Best pinning voltage for a photodiode emptied into a floating diffusion

Result. A pinned photodiode of constant capacitance Cpd is emptied into a floating diffusion of constant capacitance Cfd that has been reset to the voltage Vr. With pinning voltage Vpin, the largest charge that can be both stored and completely transferred is

Qu(Vpin) = min[ Cpd Vpin , Cfd (Vr − Vpin) ].

It is largest at

Vopt = Cfd Vr / (Cpd + Cfd),

where it equals

Qmax = Cpd Cfd Vr / (Cpd + Cfd).

Conventions. Potentials are measured from the grounded p-type regions around the photodiode. Charges Q, q and p are magnitudes of electron charge, so they are positive, and e is the elementary charge. Adding electrons to a node lowers its potential. The pinning voltage is the potential of the photodiode when it holds no signal electrons, and 0 < Vpin < Vr.

Premises of the model.
(a) Both capacitances are independent of voltage.
(b) The photodiode counts as full when its potential has fallen to zero.
(c) The transfer gate, when on, joins the two nodes without a barrier, and it stays on until the electrons have reached the distribution of least electrostatic work.
(d) Switching the gate leaves no charge under it and shifts neither node potential.
(e) The floating diffusion is at Vr before the transfer and is disconnected from the reset supply during it.

A transfer is complete if no signal electron remains in the photodiode. The usable charge Qu is the largest value such that every packet from zero up to Qu can be stored and then completely transferred.

Problem 1. The storage limit

Show that a photodiode holding the charge q has the potential Vpin − q/Cpd, and that it can store at most

Qfull = Cpd Vpin.

Solution. A constant capacitance means that an added electron charge dq changes the potential by

dV = −dq/Cpd.

The empty diode is at Vpin. Integrating from zero charge to q gives

V(q) = Vpin − q/Cpd.

By premise (b) the diode is full when V(q) = 0. This happens at q = Cpd Vpin, which is the stated limit.

The storage limit rises in proportion to Vpin. If storage were the sole condition, the best pinning voltage would therefore lie at the upper end of its range. The next problem supplies the condition that opposes this.

Problem 2. The transfer limit and the charge left behind

A packet Q, with 0 < Q ≤ Cpd Vpin, is in the photodiode when the transfer gate turns on. Show that the transfer is complete if and only if

Q ≤ Cfd (Vr − Vpin),

and that for a larger packet the charge left in the photodiode is

qleft = Cpd [Q − Cfd (Vr − Vpin)] / (Cpd + Cfd).

Solution. Let q be the charge in the photodiode and p = Q − q the charge that has reached the floating diffusion. The node potentials are

photodiode: Vpin − q/Cpd,
floating diffusion: Vr − (Q − q)/Cfd.

Placing an electron charge dq on a node at potential V takes the work −V dq. Building up both charges from zero takes the total work

W(q) = −Vpin q + q²/(2Cpd) − Vr (Q − q) + (Q − q)²/(2Cfd).

By premise (c) the final q minimises W on the interval 0 ≤ q ≤ Q. The first derivative is

dW/dq = [Vr − (Q − q)/Cfd] − [Vpin − q/Cpd],

which is the potential of the floating diffusion minus that of the photodiode. The second derivative is 1/Cpd + 1/Cfd. It is positive, so dW/dq increases with q and W has one minimum on the interval.

At q = 0 the derivative is Vr − Vpin − Q/Cfd. There are two cases.

Case 1: Q ≤ Cfd (Vr − Vpin). The derivative is zero or positive at q = 0 and positive for every larger q. The minimum lies at q = 0, and the transfer is complete.

Case 2: Q > Cfd (Vr − Vpin). The derivative is negative at q = 0. At q = Q it equals Vr − Vpin + Q/Cpd, which is positive. The minimum therefore lies inside the interval, where the two potentials are equal:

q (1/Cpd + 1/Cfd) = Q/Cfd − (Vr − Vpin).

Multiplying by Cpd Cfd/(Cpd + Cfd) gives the stated qleft. It is positive, so the transfer is incomplete.

The limiting case has a direct reading. After a complete transfer the photodiode is at Vpin and the floating diffusion is at Vr − Q/Cfd. Completeness requires the second potential to be no lower than the first.

Problem 3. The optimum

Show that the usable charge is min[ Cpd Vpin , Cfd (Vr − Vpin) ], that no pinning voltage makes it larger than Qmax = Cpd Cfd Vr/(Cpd + Cfd), and that Vopt = Cfd Vr/(Cpd + Cfd) is the one pinning voltage that reaches this value.

Solution. A packet is usable if it satisfies the limits of Problems 1 and 2 together. Both are upper limits, so the smaller one decides:

Qu = min[ Cpd Vpin , Cfd (Vr − Vpin) ].

Every usable packet Q therefore obeys

Q/Cpd ≤ Vpin,
Q/Cfd ≤ Vr − Vpin.

Adding the two lines removes the pinning voltage:

Q (1/Cpd + 1/Cfd) ≤ Vr.

Hence Q ≤ Cpd Cfd Vr/(Cpd + Cfd) for every choice of Vpin.

Equality in the sum requires equality in both lines. The two limits then coincide:

Cpd Vpin = Cfd (Vr − Vpin).

This linear equation has the single solution Vpin = Cfd Vr/(Cpd + Cfd), which lies between 0 and Vr. Inserting it into Cpd Vpin gives Qmax, so the bound is reached there and nowhere else.

The factor Cpd Cfd/(Cpd + Cfd) is the capacitance of Cpd and Cfd in series. The reset voltage is shared between two swings: the photodiode uses Vopt when it fills, and the floating diffusion uses Vr − Vopt when it receives the packet. Both swings carry the same charge, so they stand in the ratio

Vopt / (Vr − Vopt) = Cfd / Cpd.

Problem 4. The cost of missing the optimum

Let Vpin = Vopt + x. Show that

Qu = Qmax + Cpd x for x ≤ 0,
Qu = Qmax − Cfd x for x ≥ 0.

Show also that for x > 0 a full photodiode keeps the charge Cpd x after one transfer, and that the charge moved by this transfer is Qmax, whatever the value of x.

Solution. At Vopt both limits equal Qmax. Shifting the pinning voltage by x changes the storage limit to Qmax + Cpd x and the transfer limit to Qmax − Cfd x. For negative x the first is smaller, and for positive x the second is smaller. This proves the two lines.

For the full diode, put Q = Cpd Vpin into the result of Problem 2:

qleft = Cpd [Cpd Vpin − Cfd Vr + Cfd Vpin] / (Cpd + Cfd)
= Cpd [Vpin − Cfd Vr/(Cpd + Cfd)]
= Cpd (Vpin − Vopt)
= Cpd x.

The charge moved is the difference

Cpd Vpin − Cpd (Vpin − Vopt) = Cpd Vopt = Qmax.

The photodiode ends at the potential Vpin − qleft/Cpd = Vopt, and the floating diffusion ends at the same value. Thus, for any pinning voltage above Vopt, Vopt is also the potential at which a full diode, starting from zero, and a floating diffusion, starting from Vr, come to equilibrium.

A pinning voltage above Vopt therefore adds storage that one transfer cannot empty. The added charge Cpd x stays behind, while the charge moved out of the full diode does not grow.

Problem 5. Which capacitance is worth enlarging

The pinning voltage is readjusted to Vopt whenever a capacitance changes, and Vr is held fixed. Show that

∂Qmax/∂Cpd = Vr [Cfd/(Cpd + Cfd)]²,
∂Qmax/∂Cfd = Vr [Cpd/(Cpd + Cfd)]²,

and conclude which node yields more charge for a small added capacitance.

Solution. Differentiate Qmax with respect to Cpd by the quotient rule:

∂Qmax/∂Cpd = Cfd Vr [(Cpd + Cfd) − Cpd] / (Cpd + Cfd)²
= Vr Cfd²/(Cpd + Cfd)².

Qmax is unchanged when Cpd and Cfd are exchanged, so the second derivative follows by exchanging them in the first.

The ratio of the two derivatives is (Cfd/Cpd)². A small added capacitance yields more usable charge on the node that has the smaller capacitance.

The directions of the readjustment differ. Enlarging Cpd lowers Vopt = Cfd Vr/(Cpd + Cfd), because the denominator grows. Enlarging Cfd raises Vopt, because Vr − Vopt = Cpd Vr/(Cpd + Cfd) falls.

Problem 6. A target with tolerance and margin

The pinning voltage is aimed at V0, but its actual value may lie anywhere from V0 − t to V0 + t. In addition, the floating diffusion must end at least a margin m above the actual pinning voltage. Let t ≥ 0, m ≥ 0 and m + 2t < Vr. Show that the largest charge guaranteed over the whole tolerance band is

Qg = Cpd Cfd (Vr − m − 2t) / (Cpd + Cfd),

and that it is obtained with the target

V0 = [Cfd (Vr − m − t) + Cpd t] / (Cpd + Cfd).

Solution. For an actual pinning voltage Vpin the two conditions on a packet Q are

Q ≤ Cpd Vpin,
Q ≤ Cfd (Vr − m − Vpin).

The first is tightest at the lower end of the band, and the second at the upper end. A guaranteed packet must therefore satisfy

Q/Cpd ≤ V0 − t,
Q/Cfd ≤ Vr − m − V0 − t.

Adding the lines removes V0:

Q (1/Cpd + 1/Cfd) ≤ Vr − m − 2t.

This gives the bound Qg. It is reached when both lines are equalities, and the first then yields

V0 = t + Qg/Cpd
= t + Cfd (Vr − m − 2t)/(Cpd + Cfd)
= [Cfd (Vr − m − t) + Cpd t] / (Cpd + Cfd).

Since Qg is positive, the equalities also show that V0 − t > 0 and V0 + t < Vr − m. The whole band lies in the permitted range.

In the guaranteed charge, the margin acts as a reduction of the reset voltage by m, and the tolerance as a further reduction by 2t. Compared with Problem 3, the target moves by

V0 − Vopt = [(Cpd − Cfd) t − Cfd m] / (Cpd + Cfd).

For Cpd < Cfd, a tolerance alone already moves the target below Vopt. This agrees with Problem 4, where the loss per volt is Cfd above the optimum and Cpd below it.

Problem 7. A numerical example

A model pixel has Cpd = 1 fF, Cfd = 1.6 fF and Vr = 2.8 V.

(a) Find the best pinning voltage and the usable charge.
(b) Compare this design with pinning voltages of 1.2 V and 2.2 V.
(c) Find the gain in Qmax per unit of capacitance added to each node.
(d) Find the target and the guaranteed charge for an assumed tolerance t = 0.1 V and an assumed margin m = 0.2 V.

Solution.

(a) Problem 3 gives

Vopt = Cfd Vr/(Cpd + Cfd) = 1.723 V,
Qmax = Cpd Vopt = 1.723 fC.

Dividing by e, this charge corresponds to 1.075 × 10⁴ electrons. The packet lowers the floating diffusion by

Qmax/Cfd = 1.077 V,

so that it ends at 1.723 V. This equals the pinning voltage, as the limiting case of complete transfer requires.

(b) The two limits at each trial voltage are as follows.

At Vpin = 1.2 V:
storage limit 1.20 fC,
transfer limit 2.56 fC,
usable charge 1.20 fC.

At Vpin = 2.2 V:
storage limit 2.20 fC,
transfer limit 0.960 fC,
usable charge 0.960 fC.

The lower voltage is limited by storage and the higher one by transfer. The lower voltage misses the optimum by 0.523 V and loses 0.523 fC. The higher voltage misses it by 0.477 V and loses 0.763 fC. The smaller miss costs more charge, because it lies on the side where the loss per volt is Cfd.

The storage limit is compared with the transfer limit in the plot, as functions of the pinning voltage, for Cpd = 1 fF, Cfd = 1.6 fF and Vr = 2.8 V. The usable charge is the lower of the two lines at each voltage, so it peaks where they cross, at Vopt. It falls more steeply above Vopt, towards the higher trial voltage, than below it.

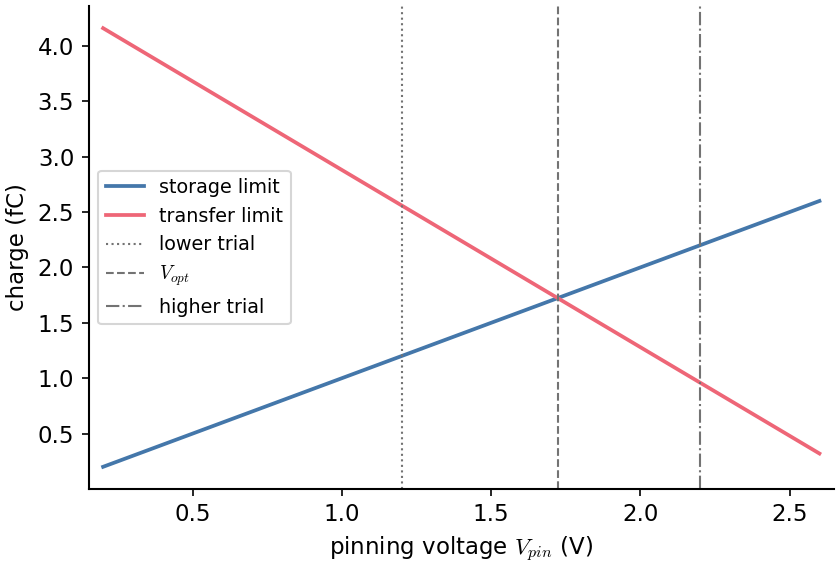

If the diode with the higher pinning voltage is filled completely, one transfer leaves

qleft = Cpd (Vpin − Vopt) = 0.477 fC,

or 2980 electrons, in the photodiode.

(c) Problem 5 gives the initial rates

∂Qmax/∂Cpd = 1.06 fC per fF,
∂Qmax/∂Cfd = 0.414 fC per fF.

The photodiode has the smaller capacitance, and a small addition there yields more usable charge.

(d) Problem 6 gives

V0 = 1.577 V,
Qg = 1.477 fC.

The guaranteed charge is 85.7 percent of Qmax, which is the ratio (Vr − m − 2t)/Vr. With the assumed tolerance and margin, the target lies 0.146 V below Vopt.

For this model pixel with zero tolerance and zero margin, the best pinning voltage is therefore 1.72 V, and the largest completely transferable charge is 1.72 fC.